The Dirac wave function at a point nucleus: the coalescence exponent and the 1s state of hydrogen-like copper

Premises and conventions

One electron moves in the potential energy V(r) = −Z/r of a fixed point nucleus of charge number Z. Coalescence is the limit r → 0, in which the electron meets the nucleus. A coalescence condition is the form that the wave equation forces on the wave function in this limit. The wave equation is the Schrödinger equation in Problem 1 and the one-electron Dirac equation from Problem 2 on, with no further interaction in either.

All formulas are in atomic units, in which ħ, the electron mass, the elementary charge and 4πε₀ equal 1. Lengths are then counted in Bohr radii, a₀ = 52.918 pm, and energies in hartrees of 27.211 eV. The speed of light is 1/α = 137.036, where α is the fine-structure constant. The energy ε is counted from the rest energy of the electron, so a bound state has ε < 0. We write

ζ = Zα

and require 0 < ζ < 1. The nonrelativistic limit is α → 0 at fixed Z. A solution is called admissible if its norm and its mean potential energy are both finite. A prime means d/dr, and Γ is the gamma function.

Problem 1. The nonrelativistic cusp

A spherically symmetric state ψ(r) obeys the Schrödinger equation

−(ψ″ + 2ψ′/r)/2 − (Z/r)ψ = εψ.   (1)

Find the leading power of an admissible solution at the nucleus, and find its slope there.

Solution

Insert the series ψ = r^(s−1)(v₀ + v₁r + …) with v₀ ≠ 0. The derivatives lower each power by two, whereas the Coulomb term lowers it by one. The most singular term therefore comes from the kinetic energy alone. It is −s(s − 1)v₀r^(s−3)/2, and it vanishes for s = 0 or s = 1.

The mean potential energy is proportional to the integral of ψ²r dr. Its integrand behaves as r^(2s−1) at the origin, so convergence requires s > 0. This leaves s = 1, and ψ is finite at the nucleus.

The terms in 1/r now read −v₁/r − Zv₀/r. They cancel if v₁ = −Zv₀, which is the Kato cusp condition:

ψ′/ψ → −Z as r → 0.   (2)

Along a straight line through the nucleus, with coordinate z, the function begins as v₀(1 − Z|z|). It has a finite peak with a kink. Substitution in (1) shows that ψ = exp(−Zr) is a solution with ε = −Z²/2. This is the nonrelativistic 1s state, and its normalized probability density is (Z³/π)exp(−2Zr).

Problem 2. The radial Dirac equations

The Dirac wave function consists of an upper two-component spinor φ and a lower one χ. With the Pauli matrices σ and the momentum p = −i∇, they obey

(1/α)(σ·p)χ = (ε − V)φ,
(1/α)(σ·p)φ = (ε − V + 2/α²)χ.   (3)

Reduce these equations to two ordinary differential equations in r.

Solution

In a central potential the states can be labelled by the total angular momentum j, its projection, and the orbital quantum number l of the upper spinor. One nonzero integer κ combines j and l:

κ = −(l + 1) for j = l + 1/2,
κ = l for j = l − 1/2.

Thus s₁/₂ has κ = −1, p₁/₂ has κ = +1, p₃/₂ has κ = −2 and d₃/₂ has κ = +2. The angular and spin dependence is carried by the spinor spherical harmonics Ω(κ), normalized to 1 on the unit sphere. Let L be the orbital angular momentum and u the radial unit vector. We choose the phases so that

(σ·L)Ω(κ) = −(κ + 1)Ω(κ),
(σ·u)Ω(κ) = −Ω(−κ).

Define the real radial components g and f by

φ = g(r)Ω(κ),   χ = i f(r)Ω(−κ).

The product rule of the Pauli matrices gives (σ·u)² = 1 and (σ·u)(σ·p) = −i∂/∂r + i(σ·L)/r. Hence σ·p = −i(σ·u)[∂/∂r − (σ·L)/r]. Applied to the two spinors, this operator yields

(σ·p)φ = i[g′ + (1 + κ)g/r]Ω(−κ),
(σ·p)χ = −[f′ + (1 − κ)f/r]Ω(κ).

The angular factors now cancel from (3). With V = −Z/r we obtain

g′ + (1 + κ)g/r = (2/α + αε + ζ/r)f,   (4)
f′ + (1 − κ)f/r = −(αε + ζ/r)g.   (5)

The norm is the integral of (g² + f²)r² dr. Equations (4) and (5) are of first order, so a derivative and the Coulomb term each lower a power of r by one. The nuclear charge therefore enters the most singular terms, from which it was absent in Problem 1.

Problem 3. The coalescence exponent

Find the leading powers of g and f for an admissible solution of (4) and (5). Show that the two components have the same leading power and that all further terms of their series are then determined.

Solution

The coefficients of (4) and (5) have at most simple poles at r = 0, so the Frobenius method applies. Write

g = r^(s−1)(g₀ + g₁r + …),
f = r^(s−1)(f₀ + f₁r + …),

with g₀ and f₀ not both zero. This form leaves room for different leading powers, since one of the two coefficients might vanish. The terms in r^(s−2) give

(s + κ)g₀ − ζf₀ = 0,
ζg₀ + (s − κ)f₀ = 0.   (6)

If g₀ were zero, the first equation would force f₀ = 0. If f₀ were zero, the second would force g₀ = 0. Both coefficients are therefore nonzero, and both components start with the same power.

A nonzero solution of (6) requires a vanishing determinant, s² − κ² + ζ² = 0. Its roots are s = ±γ, with

γ = √(κ² − Z²α²).   (7)

Because ζ < 1 and |κ| ≥ 1, γ is real and positive. The mean potential energy is −Z times the integral of (g² + f²)r dr, whose integrand behaves as r^(2s−1). It diverges for s = −γ. An admissible solution thus has s = +γ:

g ≈ g₀r^(γ−1) and f ≈ f₀r^(γ−1) as r → 0.   (8)

The exponent depends on Z and |κ| but not on the energy. All admissible states of one κ share it.

For k = 1, 2, … the terms in r^(γ+k−2) give

(γ + k + κ)gₖ − ζfₖ = (2/α + αε)fₖ₋₁,
ζgₖ + (γ + k − κ)fₖ = −αεgₖ₋₁.   (9)

The determinant of this pair is (γ + k)² − κ² + ζ² = k(2γ + k), which is positive. Each pair of coefficients follows from the pair before it. Each component is therefore r^(γ−1) times an ordinary power series, fixed by κ, Z and ε up to one common factor.

Problem 4. The ratio of the components, and the states that diverge

Find the limit ρ of f/g at the nucleus and its form for small ζ. Decide for which κ the wave function is unbounded.

Solution

The two equations (6) give two equivalent expressions:

ρ = f₀/g₀ = (γ + κ)/ζ = −ζ/(γ − κ).   (10)

Like the exponent, this ratio is independent of the energy. Its size depends on the sign of κ. For small ζ we have γ → |κ|, and we use whichever expression in (10) contains the sum γ + |κ|:

κ < 0:   ρ = −ζ/(γ + |κ|) ≈ −Zα/(2|κ|),
κ > 0:   ρ = (γ + κ)/ζ ≈ 2κ/(Zα).

The two ratios for the same |κ| multiply to −1. For negative κ, which includes all s states, the lower component at the nucleus is of order Zα relative to the upper one. For positive κ the roles are exchanged, and it is g/f that is of order Zα.

By (8) the wave function is unbounded if γ < 1. For |κ| = 1 we have γ = √(1 − ζ²), which is below 1 for every ζ in our range. For |κ| ≥ 2 we have γ > √3, and both components vanish at the nucleus. The s₁/₂ and p₁/₂ states therefore diverge at a point nucleus, and the others do not.

From here on γ without further specification belongs to |κ| = 1. We measure the strength of the divergence by

δ = 1 − γ = ζ²/(1 + γ),   (11)

so that both components behave as r^(−δ), with 0 < δ < 1.

Problem 5. What becomes of the Kato condition

For κ = −1, calculate g₁/g₀. Use it to compare the two orders in which the limits r → 0 and α → 0 can be taken in g′/g.

Solution

With k = 1, κ = −1 and f₀ = ρg₀, the recursion (9) becomes

γg₁ − ζf₁ = (2/α + αε)ρg₀,
ζg₁ + (γ + 2)f₁ = −αεg₀.

The determinant is 2γ + 1, and Cramer's rule gives

(2γ + 1)g₁/g₀ = (γ + 2)(2/α + αε)ρ − ζαε.

Insert ρ = −Zα/(1 + γ) and ζ = Zα, and collect the terms in ε:

g₁/g₀ = −Z[2(γ + 2) + (2γ + 3)α²ε]/[(γ + 1)(2γ + 1)].   (12)

The logarithmic derivative of g = r^(−δ)(g₀ + g₁r + …) is

g′/g = −δ/r + g₁/g₀ + terms that vanish with r.   (13)

First let α → 0 at fixed r, with ε remaining finite. Then δ → 0 and γ → 1, so the right side of (12) tends to −6Z/6 = −Z. Letting r → 0 afterwards gives the Kato condition (2).

Now let r → 0 first, at fixed α. The term −δ/r drives g′/g to −∞, however small α is. The two limits do not commute. At nonzero α the Kato slope is replaced by the pole in (13), and the number −Z survives as the nonrelativistic limit of the next coefficient.

Problem 6. The complete 1s state

For κ = −1, look for a solution of the form g ∝ r^(γ−1)exp(−λr), f = ρg, with constant λ and ρ. Find λ and ε, normalize the state, and compare its density with the nonrelativistic one.

Solution

Both components have the logarithmic derivative (γ − 1)/r − λ. After division by g, equations (4) and (5) read

(γ − 1)/r − λ = (2/α + αε)ρ + ζρ/r,
ρ(γ + 1)/r − λρ = −αε − ζ/r.

The terms in 1/r reproduce (6), so they balance when ρ has the value (10). The constant terms require

−λ = (2/α + αε)ρ,   αε = λρ.

Eliminating ε gives λ = −2ρ/[α(1 + ρ²)]. From ρ = −ζ/(1 + γ) and ζ² = 1 − γ² we get ρ² = (1 − γ)/(1 + γ), and hence 1 + ρ² = 2/(1 + γ). It follows that λ = ζ/α = Z and

ε = Zρ/α = −Z²/(1 + γ) = (γ − 1)/α².   (14)

The trial form thus solves both equations at every r:

g ∝ r^(γ−1)exp(−Zr),   f = −[Zα/(1 + γ)]g.   (15)

It has no node, and for α → 0 it tends to exp(−Zr) with ε = −Z²/2 and f = 0. This identifies it as the 1s state. Its decay constant is the same as in Problem 1. In agreement with this, putting α²ε = γ − 1 into (12) turns the bracket in the numerator into (γ + 1)(2γ + 1), so that g₁/g₀ = −Z.

To normalize, introduce x = 2Zr and write g = Bx^(−δ)exp(−x/2). The integral of x^(2γ)exp(−x) from 0 to ∞ is Γ(2γ + 1). The norm is therefore B²(1 + ρ²)Γ(2γ + 1)/(2Z)³, and setting it to 1 gives

B² = 4Z³(1 + γ)/Γ(2γ + 1).

The lower component carries the fraction ρ²/(1 + ρ²) = δ/2 of the norm.

The spinor Ω(−1) is independent of direction, and σ·u preserves the length of a spinor. Both Ω(−1) and Ω(+1) thus have the squared length 1/(4π), and the probability density is

P(r) = (g² + f²)/(4π) = 2Z³x^(−2δ)exp(−x)/[πΓ(2γ + 1)].

Division by the nonrelativistic density (Z³/π)exp(−x) leaves

D(r) = 2(2Zr)^(−2δ)/Γ(2γ + 1).   (16)

This ratio falls steadily with r and passes through 1 at

r₁ = [2/Γ(2γ + 1)]^(1/(2δ))/(2Z).   (17)

Relativity raises the 1s density inside r₁ and lowers it outside.

Problem 7. The weak singularity

(a) Expand the 1s function (15) to order ζ² and bound the error for r ≤ 1. (b) Find the radius inside which the singular factor dominates the slope, and the probability of finding the electron there. (c) Determine which moments of r are finite.

Solution

(a) Write r^(γ−1) = exp(−δ ln r). By (11), δ = ζ²/2 to leading order. At fixed r, the expansion to order ζ² is therefore

r^(γ−1)exp(−Zr) ≈ exp(−Zr)[1 − (Zα)² ln(r)/2].   (18)

Here r is in Bohr radii. Another unit of length would add a constant to the logarithm, which to this order changes the normalization and leaves the shape unchanged. For r < 1 the logarithm is negative, so the correction raises the function, without bound as r → 0.

To bound the error, put y = −δ ln r, which is nonnegative for r ≤ 1. Then r^(−δ) = exp(y). Since ζ² = 2δ − δ², the bracket in (18) equals 1 + y − δy/2. It falls short of exp(y) by the relative amount

η = 1 − (1 + y − δy/2)exp(−y).

The part 1 − (1 + y)exp(−y) is the integral of t exp(−t) from t = 0 to y, and so lies between 0 and y²/2. The remaining part lies between 0 and δy/2. Together they give

0 ≤ η ≤ y(y + δ)/2.   (19)

The logarithmic form is accurate where δ|ln r| is small compared with 1. For r → 0 at fixed ζ, y grows without bound and η tends to 1. The limiting behaviour at the nucleus is thus the power (8), and the logarithm is the first term of its expansion in ζ².

(b) For the 1s state, (15) gives at every radius

g′/g = −Z − δ/r = −Z(1 + r_c/r),   r_c = δ/Z.   (20)

Inside r_c the singular factor contributes more to the logarithmic slope than the exponential does. Far outside r_c the slope approaches the Kato value. For small ζ, r_c ≈ Zα²/2.

The radius r_c corresponds to x = 2δ. The probability inside it is

W = [1/Γ(2γ + 1)] ∫ x^(2γ)exp(−x) dx, from x = 0 to 2δ.   (21)

Replacing exp(−x) by 1 gives the bound W < (2δ)^(2γ+1)/Γ(2γ + 2). For small ζ, both W and this bound approach ζ⁶/6.

(c) The same gamma integral as in the normalization gives

⟨r^q⟩ = Γ(2γ + 1 + q)/[(2Z)^q Γ(2γ + 1)],   (22)

which converges for q > −(2γ + 1). In particular ⟨r⟩ = (2γ + 1)/(2Z) and ⟨1/r⟩ = Z/γ. The mean potential energy is −Z²/γ, so the state is admissible. This is the sense in which the singularity is weak: the density at the nucleus is infinite, but the norm and the energy are finite, and the region that the singularity dominates holds a probability of order (Zα)⁶.

Problem 8. What the singularity costs in a basis expansion

Approximate the 1s radial components by exp(−Zr) times a polynomial with N terms, chosen to minimize the norm of the error. Find how the missing fraction of the norm and the density at the nucleus depend on N.

Solution

Since f = ρg, one expansion serves both components. Apart from the factor B exp(−x/2), the function to be expanded is x^(−δ), and the weight in the norm is x²exp(−x). The polynomials orthogonal under this weight are the associated Laguerre polynomials of upper index 2, given by the Rodrigues formula

Lₙ(x) = [exp(x)/(n! x²)] dⁿ/dxⁿ [x^(n+2)exp(−x)].

They form a complete set, their squared norms are (n + 2)!/n!, and Lₙ(0) = (n + 1)(n + 2)/2. By orthogonality, the best approximation is the sum of bₙLₙ(x) over n = 0, …, N − 1, with

bₙ = [n!/(n + 2)!] ∫ x^(2−δ)exp(−x)Lₙ(x) dx, from x = 0 to ∞.

Insert the Rodrigues formula and integrate by parts n times. The boundary terms vanish, as x^(3−δ) at the origin and exponentially at infinity. The derivatives acting on x^(−δ) produce the rising product

(δ)ₙ = δ(δ + 1)…(δ + n − 1) = Γ(n + δ)/Γ(δ),

with (δ)₀ = 1, and their signs cancel those from the partial integrations. The remaining integral is Γ(3 − δ), so

bₙ = (δ)ₙΓ(3 − δ)/(n + 2)!.

For δ = 0 this gives b₀ = 1 and zero for all other coefficients: one function represents the nonrelativistic state. For δ > 0 no coefficient vanishes.

The squared norm of x^(−δ) is Γ(3 − 2δ). Term n therefore carries the fraction

wₙ = [(δ)ₙΓ(3 − δ)]²/[n! (n + 2)! Γ(3 − 2δ)].

The fraction missing after N terms is

M(N) = 1 − (w₀ + … + wₙ), with n = N − 1.   (23)

By completeness, M(N) is also the sum of all wₙ with n ≥ N. For large n, the ratio Γ(n + a)/Γ(n + b) approaches n^(a−b), so wₙ falls as n^(2δ−4). Replacing the sum over this tail by an integral, and using 3 − 2δ = 2γ + 1, gives for large N

M(N) ≈ C N^(−(2γ+1)),
C = Γ(3 − δ)²/[(2γ + 1)Γ(δ)²Γ(2γ + 1)].   (24)

The coalescence exponent thus sets the power with which the expansion converges.

At the nucleus the truncated sum has the value

S(N) = Σ bₙLₙ(0) = [Γ(3 − δ)/2] Σ (δ)ₙ/n!,

with both sums running from 0 to N − 1. The last sum equals Γ(N + δ)/[Γ(1 + δ)Γ(N)]. This expression is 1 for N = 1, and raising N by one increases it by (δ)ₙ/n! with n = N, which proves it by induction. Hence

S(N) = Γ(3 − δ)Γ(N + δ)/[2Γ(1 + δ)Γ(N)].

In (16), S(N) takes the place of x^(−δ). The density of the truncated expansion at the nucleus, without renormalization and relative to the nonrelativistic value, is then

D₀(N) = 2S(N)²/Γ(2γ + 1).   (25)

For large N it grows as N^(2δ). The expansion converges in the norm while its density at the nucleus has no finite limit.

If every basis function is multiplied by r^(γ−1), the first one alone has the shape (15), and the missing norm is zero. By Problem 3, the same factor accounts for the noninteger power in every admissible state with |κ| = 1.

Problem 9. Hydrogen-like copper

Take one electron bound to a point copper nucleus, Z = 29. (a) Evaluate the exponents and component ratios for κ = ±1 and ±2. (b) Give the 1s function, its energy and its mean radius. (c) Compare the power with its logarithmic form, and find the extent of the singular region. (d) Evaluate the convergence of the expansion of Problem 8.

Solution

(a) Here ζ = 0.21162, which lies within the required range. Equations (7) and (10) give:

State | κ | γ | exponent γ − 1 | ratio f/g at r → 0
s₁/₂ | −1 | 0.97735 | −0.02265 | −0.1070
p₁/₂ | +1 | 0.97735 | −0.02265 | 9.344
p₃/₂ | −2 | 1.9888 | 0.9888 | −0.05305
d₃/₂ | +2 | 1.9888 | 0.9888 | 18.85

The first two rows have a negative exponent and diverge at the nucleus. For the s states, the small-ζ estimate −Zα/2 of the ratio is −0.1058.

(b) With δ = 0.02265 and r in Bohr radii, (15) becomes

g ∝ r^(−0.02265) exp(−29 r),   f = −0.1070 g,

and its logarithmic form (18) is

g ∝ exp(−29 r)[1 − 0.02239 ln r].

The lower component carries 1.13 % of the norm. The energy (14) is −11.573 keV, compared with the nonrelativistic value of −11.442 keV. The binding is stronger by 131 eV. By (22), the mean radius is 2696 fm instead of 2737 fm.

(c) The next table lists the power, its logarithmic form, the relative error η of that form, and the density ratio (16). Each radius is converted to Bohr radii before it enters a formula.

r in fm | r^(−δ) | 1 − ζ² ln(r)/2 | η in % | D(r)
10 | 1.2143 | 1.1920 | 1.84 | 1.279
100 | 1.1526 | 1.1404 | 1.06 | 1.152
1000 | 1.0941 | 1.0889 | 0.474 | 1.038
5000 | 1.0549 | 1.0528 | 0.195 | 0.965

In each row η respects the bound (19), which at the smallest radius is 2.11 %. The density ratio passes through 1 at r₁ = 2275 fm, from (17).

By (20), the singular factor dominates the slope inside r_c = 41.3 fm, which is 1.53 % of the mean radius. At r = 10 fm the logarithmic slope is 5.13 times the Kato value, and at r = 1000 fm it is 1.04 times that value. The probability (21) of finding the electron inside r_c is W = 1.82 × 10⁻⁵.

The Dirac function r^(−δ)exp(−Zr) keeps rising toward the nucleus inside r_c, where the nonrelativistic exp(−Zr) has levelled off near 1. The figure shows both on a logarithmic radial axis for Z = 29, without normalization factors and with r converted to Bohr radii in the formulas. The logarithmic form (18) follows the rise from below and falls further behind the full power as r decreases.

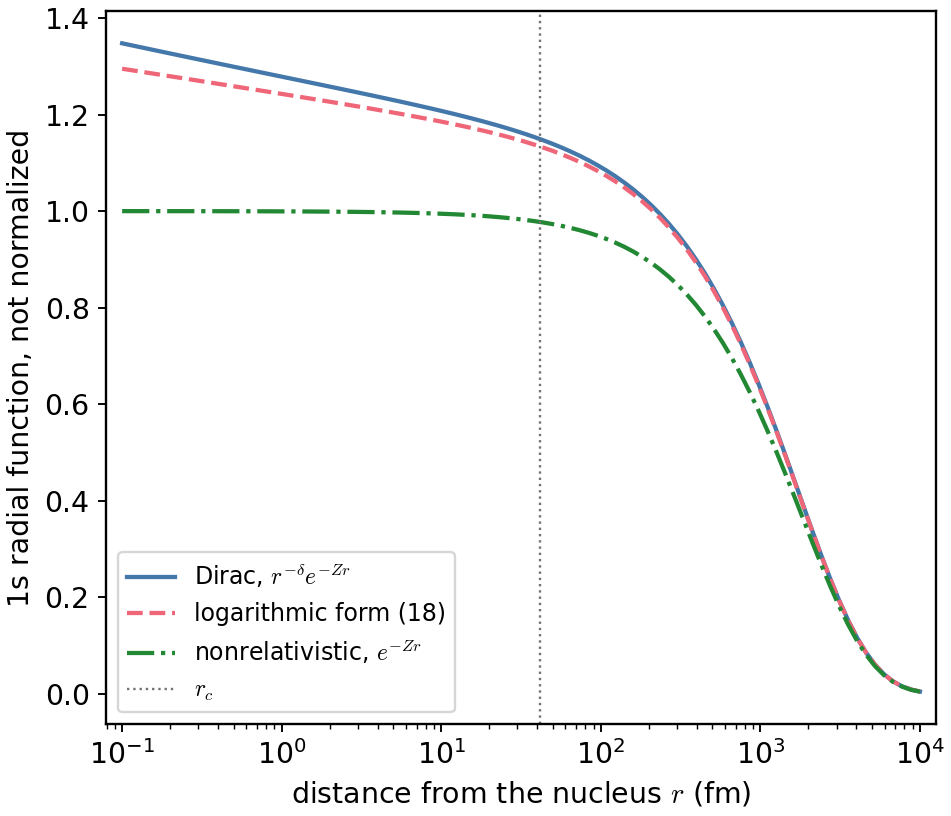

(d) The power in (24) is 2γ + 1 = 2.955, and the prefactor is C = 3.56 × 10⁻⁴. Equations (23), (24) and (25) give:

N | missing norm M(N) | large-N form of M(N) | density ratio D₀(N)
1 | 2.04 × 10⁻⁴ | 3.56 × 10⁻⁴ | 1.000
2 | 3.34 × 10⁻⁵ | 4.59 × 10⁻⁵ | 1.046
4 | 4.98 × 10⁻⁶ | 5.92 × 10⁻⁶ | 1.086
8 | 6.97 × 10⁻⁷ | 7.64 × 10⁻⁷ | 1.124
16 | 9.40 × 10⁻⁸ | 9.86 × 10⁻⁸ | 1.161
32 | 1.24 × 10⁻⁸ | 1.27 × 10⁻⁸ | 1.199

The last doubling of the basis reduces the missing norm by a factor of 7.57, and for large N this factor tends to 2^(2γ+1) = 7.75. The same doubling raises the density at the nucleus by 3.26 %. For large N this rise tends to 2^(2δ) − 1 = 3.19 % per doubling, so it does not die out. For the copper 1s state of a point nucleus, a missing norm as small as 1.24 × 10⁻⁸ therefore does not imply a converged density at the nucleus: in place of the finite Kato cusp, both radial components diverge there as r^(−0.02265).